# Interchain hopping and dimensional crossover

## 1. Premises and conventions

- Units $\hbar=k_B=1$ until the numerical section. Identical parallel chains $j$, each with $z$ neighbours. Short-distance cutoff $a$, common velocity $u$ for charge and spin, cutoff energy $W=u/a$.
- Each chain is a metallic Luttinger liquid with fields $\phi_\nu,\theta_\nu$, $\nu=\rho,\sigma$, and $[\phi_\nu(x),\partial_{x'}\theta_\nu(x')]=i\pi\delta(x-x')$:

$$H_j=\sum_\nu\frac{u}{2\pi}\int dx\left[K_\nu(\partial_x\theta_\nu)^2+\frac{1}{K_\nu}(\partial_x\phi_\nu)^2\right].$$

- Spin rotation symmetry fixes $K_\sigma=1$. Write $K=K_\rho$ and take repulsion, $0<K<1$. The marginal spin coupling is set to zero until section 8.
- Right and left movers $r=\pm1$ with spin $s=\pm1$, Klein factors suppressed:

$$\psi_{rs}=\frac{e^{irk_Fx}}{\sqrt{2\pi a}}\,e^{-\frac{i}{\sqrt2}\left[r\phi_\rho-\theta_\rho+s(r\phi_\sigma-\theta_\sigma)\right]}.$$

- Interchain hopping, weak in the sense $t_\perp\ll W$:

$$H_\perp=-t_\perp\sum_{\langle jj'\rangle}\sum_{rs}\int dx\,\left(\psi^\dagger_{jrs}\psi_{j'rs}+\text{h.c.}\right).$$

- Flows are kept to the lowest order that drives each coupling, and $K$ is held fixed. The sign $\sim$ means equality up to a factor independent of $t_\perp/W$ or $J_\perp/W$.

The phases $e^{irk_Fx}$ cancel in $H_\perp$ because the chains are identical, so the hopping does not oscillate along $x$.

## 2. Exponent of the electron propagator

Integrating out $\theta_\nu$ gives the Gaussian weight $\langle|\phi_\nu(k,\omega)|^2\rangle=\pi K_\nu u/(\omega^2+u^2k^2)$. At equal position, after the $\omega$ integral and with the factor $e^{-ak}$ as cutoff,

$$\langle[\phi_\nu(\tau)-\phi_\nu(0)]^2\rangle=K_\nu\int_0^\infty\frac{dk}{k}e^{-ak}\left(1-e^{-uk|\tau|}\right)=K_\nu\ln\left(1+\frac{u|\tau|}{a}\right).$$

The last step is Frullani's integral. Exchanging $\phi_\nu\leftrightarrow\theta_\nu$ together with $K_\nu\to1/K_\nu$ leaves $H_j$ and the commutator unchanged, so $\theta_\nu$ obeys the same formula with $1/K_\nu$. The mixed correlator $\langle\phi_\nu\theta_\nu\rangle$ supplies a phase at equal position and no power of $\tau$.

For a Gaussian field, $\langle e^{iX}e^{-iY}\rangle$ has modulus $e^{-\langle(X-Y)^2\rangle/2}$ when $X-Y$ is the difference of one field at two times. Each field enters $\psi_{rs}$ with weight $1/\sqrt2$, hence for $u|\tau|\gg a$

$$|G(\tau)|\sim\frac1a\left(\frac{a}{u|\tau|}\right)^{\frac14\left(K+\frac1K+2\right)}=\frac1a\left(\frac{a}{u|\tau|}\right)^{1+\alpha},\qquad \alpha=\frac14\left(K+\frac1K-2\right).$$

The scaling dimension of $\psi$ is half the exponent, $(1+\alpha)/2$.

## 3. Flow of the hopping

Let $\tilde t=t_\perp/W=t_\perp a/u$. The decoupled chains have independent correlators, so the correlator of $\psi_j^\dagger\psi_{j'}$ is a product of two propagators. With $\mathbf r=(x,u\tau)$ it is homogeneous of degree $-2(1+\alpha)$. The second-order term of the partition function is then

$$\frac{t_\perp^2}{u^2}\int d^2r_1\,d^2r_2\,\frac{1}{a^2}\left(\frac{a}{r_{12}}\right)^{2(1+\alpha)}f(\hat r_{12})
=\tilde t^{\,2}a^{2\alpha-2}\int d^2r_1\,d^2r_2\,\frac{f(\hat r_{12})}{r_{12}^{2(1+\alpha)}}.$$

The function $f$ carries the angular phase of the chiral fermions and does not depend on the scale. Raise the cutoff, $a\to a\,e^{dl}$. The long-distance part of the integral is unchanged if $\tilde t^{\,2}a^{2\alpha-2}$ is kept fixed, that is $\tilde t\propto a^{1-\alpha}$:

$$\boxed{\frac{d\tilde t}{dl}=(1-\alpha)\,\tilde t}$$

This equation holds for the dimensionless ratio of hopping to the running cutoff $We^{-l}$.

**Threshold.** The hopping is irrelevant when $\alpha>1$, i.e. $K+1/K>6$, i.e. $(K-3)^2>8$. For $K<1$ this means

$$K<3-2\sqrt2,$$

numerically $K<$ 0.172.

## 4. Crossover temperature

Temperature stops the flow at $We^{-l}=T$. There

$$\tilde t(T)=\frac{t_\perp}{W}\left(\frac WT\right)^{1-\alpha}.$$

For $\alpha<1$ this grows on cooling. The hopping reaches order one where $\tilde t(T^*)=1$:

$$\boxed{T^*\sim W\left(\frac{t_\perp}{W}\right)^{1/(1-\alpha)}=t_\perp\left(\frac{t_\perp}{W}\right)^{\alpha/(1-\alpha)}}$$

For $\alpha=0$ the scale is $t_\perp$. For $0<\alpha<1$ it is smaller, since $t_\perp/W<1$ is raised to a positive power.

**Check by the propagator.** For $0<\alpha<1$, the Fourier transform of $G$ at $k_F$ scales as

$$G(k_F,\omega)\sim\int dx\,d\tau\,\frac1a\left(\frac ar\right)^{1+\alpha}e^{i\omega\tau}\sim\frac1W\left(\frac{\omega}{W}\right)^{\alpha-1}.$$

Hopping between chains competes with motion along them when $t_\perp G\sim1$, which gives $\omega\sim W(t_\perp/W)^{1/(1-\alpha)}$ again.

## 5. Exchange generated by the hopping

Two hops, one of a right mover and one of a left mover, combine to

$$\left(\psi^\dagger_{1Rs}\psi_{2Rs}\right)\left(\psi^\dagger_{2Ls'}\psi_{1Ls'}\right)=-\left(\psi^\dagger_{1Rs}\psi_{1Ls'}\right)\left(\psi^\dagger_{2Ls'}\psi_{2Rs}\right).$$

To check the sign, move $\psi_{1Ls'}$ to the left past two fermion operators (no sign), then exchange $\psi_{2Rs}$ with $\psi^\dagger_{2Ls'}$ (one minus sign). The right side couples the $2k_F$ density and spin density of neighbouring chains. Call the coupling $J_\perp$ and set $\tilde J=J_\perp/W$.

The operator $\psi^\dagger_R\psi_L$ contains $e^{i\sqrt2\phi_\rho}$ times a spin factor of dimension $1/2$. Section 2 then gives its correlator the exponent

$$\eta=K_\rho+K_\sigma=1+K.$$

The product on two chains has dimension $2\cdot\eta/2=\eta$, so

$$\frac{d\tilde J}{dl}=(2-\eta)\tilde J+c\,\tilde t^{\,2}=(1-K)\tilde J+c\,\tilde t^{\,2},$$

where $c$ is a cutoff-dependent number, taken as nonzero. Let $\tilde J(0)=0$, $\tilde t_0=t_\perp/W$ and $D=2(1-\alpha)-(1-K)\neq0$. The solution is

$$\tilde J(l)=\frac{c\,\tilde t_0^{\,2}}{D}\left[e^{2(1-\alpha)l}-e^{(1-K)l}\right].$$

The sign of $D$ decides which exponential leads at large $l$. Inserting $\alpha$,

$$D>0\iff (K+2)^2>5\iff K>\sqrt5-2.$$

- **$D>0$.** At the scale $l^*$ where $\tilde t=1$, the first term in the bracket times $\tilde t_0^{\,2}$ equals 1, and $\tilde J(l^*)\to c/D$ as $\tilde t_0\to0$. Exchange and hopping reach order one at the same power of $t_\perp$, namely that of $T^*$.
- **$D<0$.** At large $l$ the second exponential leads, and $|\tilde J|=1$ is reached at
$$T_c\sim W\left(\frac{t_\perp}{W}\right)^{2/(1-K)}.$$
At that scale $\tilde t\sim\tilde t_0^{\,-D/(1-K)}\to0$, so the chains couple through exchange before electrons hop coherently.

| Range of $K$ | Hopping | Leading scale |
|---|---|---|
| $\sqrt5-2<K<1$ | relevant | $T^*\sim W(t_\perp/W)^{1/(1-\alpha)}$ |
| $3-2\sqrt2<K<\sqrt5-2$ | relevant | $T_c\sim W(t_\perp/W)^{2/(1-K)}$ |
| $0<K<3-2\sqrt2$ | irrelevant | $T_c\sim W(t_\perp/W)^{2/(1-K)}$ |

The upper boundary is $\sqrt5-2=$ 0.236.

The curves of the hopping scale $T^*$ and the exchange scale $T_c$ cross at $K=\sqrt5-2$, with $T^*$ the higher one above this value and $T_c$ below it. Both are plotted in units of $W$ against $K$, for an assumed fixed ratio $t_\perp/W=$ 0.0400 and with their prefactors set to one.

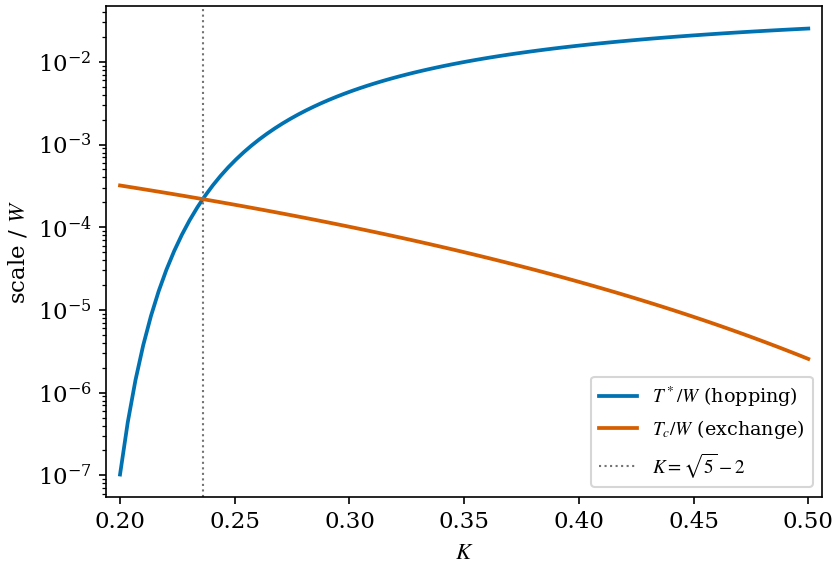

## 6. Ordering temperature in interchain mean field

Now take $J_\perp>0$ as a given coupling between order parameters $\mathbf n_j(x)$, with signs chosen so that parallel $\mathbf n_j$ are favoured:

$$H_J=-\frac{J_\perp}{a}\sum_{\langle jj'\rangle}\int dx\,\mathbf n_j\cdot\mathbf n_{j'},\qquad \langle n^z n^z\rangle_{T=0}=A\left(\frac ar\right)^{\eta},\quad 0<\eta<2.$$

An antiferromagnetic coupling on a bipartite array takes this form after $\mathbf n_j\to-\mathbf n_j$ on one sublattice of chains.

**Premise:** neighbours are replaced by their average $m=\langle n^z\rangle$. Each chain then feels $-(h/a)\int dx\,n^z$ with $h=zJ_\perp m$. Linear response is $m=\chi_{1D}h$, and a nonzero $m$ first appears at

$$1=zJ_\perp\chi_{1D}(T_c),\qquad \chi_{1D}=\frac1a\int dx\int_0^{1/T}d\tau\,\langle n^z(x,\tau)n^z(0,0)\rangle.$$

**Finite temperature.** The conformal map from plane to cylinder replaces $r$ by $\frac{u}{\pi T}|\sinh(X+iY)|$, with $X=\pi Tx/u$ and $Y=\pi T\tau$. Since $|\sinh(X+iY)|^2=\sinh^2X+\sin^2Y$ and $dx\,d\tau=u\,dX\,dY/(\pi T)^2$,

$$\chi_{1D}(T)=\frac{A\,I(\eta)}{W}\left(\frac{\pi T}{W}\right)^{\eta-2},\qquad I(\eta)=\int_{-\infty}^{\infty}dX\int_0^{\pi}dY\,(\sinh^2X+\sin^2Y)^{-\eta/2}.$$

**The integral.** Put $q=\eta/2$ and $w=e^{2(X+iY)}$, which covers the complex plane once. Then $d^2w=4|w|^2dX\,dY$ and $|w-1|^2=4|w|(\sinh^2X+\sin^2Y)$, so

$$I=4^{q-1}\int d^2w\,|w|^{q-2}|1-w|^{-2q}.$$

The complex beta integral states, for positive $a_1,a_2,a_3$ with sum 1,

$$\int d^2w\,|w|^{2a_1-2}|1-w|^{2a_2-2}=\pi\prod_{i=1}^3\frac{\Gamma(a_i)}{\Gamma(1-a_i)}.$$

Here $a_1=a_3=q/2$ and $a_2=1-q$, all positive for $0<\eta<2$:

$$I(\eta)=4^{q-1}\pi\,\frac{\Gamma(q/2)^2\,\Gamma(1-q)}{\Gamma(1-q/2)^2\,\Gamma(q)}.$$

$I$ is finite, so $\chi_{1D}\propto T^{\eta-2}$ diverges on cooling. Solving the mean-field condition,

$$\boxed{T_c=\frac W\pi\left[A\,I(\eta)\,\frac{zJ_\perp}{W}\right]^{1/(2-\eta)}\sim W\left(\frac{J_\perp}{W}\right)^{1/(2-\eta)}}$$

With $\eta=1+K$ and $J_\perp\sim t_\perp^2/W$ this reproduces the power $2/(1-K)$ of section 5.

## 7. Ordered moment at zero temperature

The field $h$ couples to an operator of dimension $\eta/2$, so $h/W$ grows as $e^{(2-\eta/2)l}$. It reaches one at $e^{-l_h}=(h/W)^{2/(4-\eta)}$.

**Premise:** at that scale the chain is ordered with a moment $B$ independent of $h$. Scaling back multiplies it by $e^{-\eta l_h/2}$:

$$m=B\left(\frac hW\right)^{\eta/(4-\eta)}.$$

Insert $h=zJ_\perp m$ and solve for nonzero $m$:

$$m=B^{\frac{4-\eta}{4-2\eta}}\left(\frac{zJ_\perp}{W}\right)^{\frac{\eta}{4-2\eta}}.$$

## 8. Spin-1/2 chains

For Heisenberg chains with exchange $J$ the charge field is pinned and the spin field remains. Then $\eta=K_\sigma=1$. As $J$ is the sole energy in the chain, $W\propto J$. Sections 6 and 7 give, without the marginal coupling,

$$T_N=\frac{A\,I(1)}{\pi}\,zJ_\perp,\qquad m\sim\sqrt{\frac{J_\perp}{J}},$$

with $I(1)=$ 13.8.

**The logarithm.** Restore the marginal term $\lambda\int d^2r\,O$ in the action, $O=\mathbf J_L\cdot\mathbf J_R$. The level-one currents obey $J^aJ^b\to i\epsilon^{abc}J^c/\zeta$ plus a central term, with $\zeta$ the complex coordinate for $L$ and its conjugate for $R$. Two results follow.

1. $O\,O\to(i\epsilon^{abc})(i\epsilon^{abd})J_L^cJ_R^d/r^2=-2\,O/r^2$.
2. The matrix field containing $\mathbf n\cdot\boldsymbol\sigma$ transforms with $-\sigma^a/2$ from the left and $+\sigma^a/2$ from the right. As $-\frac14\sum_a\sigma^a\sigma^b\sigma^a=\frac14\sigma^b$, one has $O\,\mathbf n\to\frac14\mathbf n/r^2$.

The second-order flow $dg_k/dl=(2-\Delta_k)g_k-\pi\sum_{ij}C_{ijk}g_ig_j$ gives $d\lambda/dl=2\pi\lambda^2$. Take the marginally irrelevant sign $\lambda<0$ and define $g=2\pi|\lambda|$:

$$\frac{dg}{dl}=-g^2\ \Rightarrow\ g(l)=\frac{g_0}{1+g_0l}.$$

Each factor $\mathbf n$ in the interchain term adds $-2\pi\cdot\frac14\lambda=g/4$ to the growth rate. Two chains add $g/2$:

$$\frac{d\tilde J}{dl}=\left(1+\frac g2\right)\tilde J\ \Rightarrow\ \tilde J(l)=\frac{J_\perp}{W}\,e^{l}\sqrt{1+g_0l}.$$

Setting $z\tilde J\sim1$ at $We^{-l}=T_N$,

$$\boxed{T_N\sim zJ_\perp\sqrt{1+g_0\ln\frac{W}{T_N}}}$$

Thus $T_N$ is linear in $J_\perp$ up to the square root of a logarithm.

## 9. Numerical illustration: a chain model for lithium purple bronze

Take the array of section 1 as a one-band model for the interchain coherence scale of lithium purple bronze. All parameters are assumed: $W=$ 0.5 eV, $t_\perp=$ 20 meV, $K=$ 0.3. The prefactor of $T^*$ is set to one and $J_\perp$ starts from zero. The results belong to this model, not to the material.

1. **Regime.** $K$ exceeds $\sqrt5-2$, so $D>0$ and the hopping scale applies.
2. **Exponents.** $\alpha=$ 0.408 and $1/(1-\alpha)=$ 1.69.
3. **Energy scale.** $k_BT^*=W(t_\perp/W)^{1/(1-\alpha)}=$ 2.17 meV.
4. **Temperature.** $T^*=$ 25.2 K, against $t_\perp/k_B=$ 232 K for $\alpha=0$. The interaction lowers the scale by a factor 9.22.
5. **Generated exchange.** At $T^*$ the solution of section 5 gives
$$\frac{\tilde J(l^*)}{c}=\frac{1-\tilde t_0^{\,D/(1-\alpha)}}{D},$$
which equals 1.92. As $|\tilde J|$ grows steadily with $l$, the hopping reaches one first if $|c|<$ 0.521, which is assumed here.

The model's interchain coherence scale is therefore $T^*=$ 25.2 K.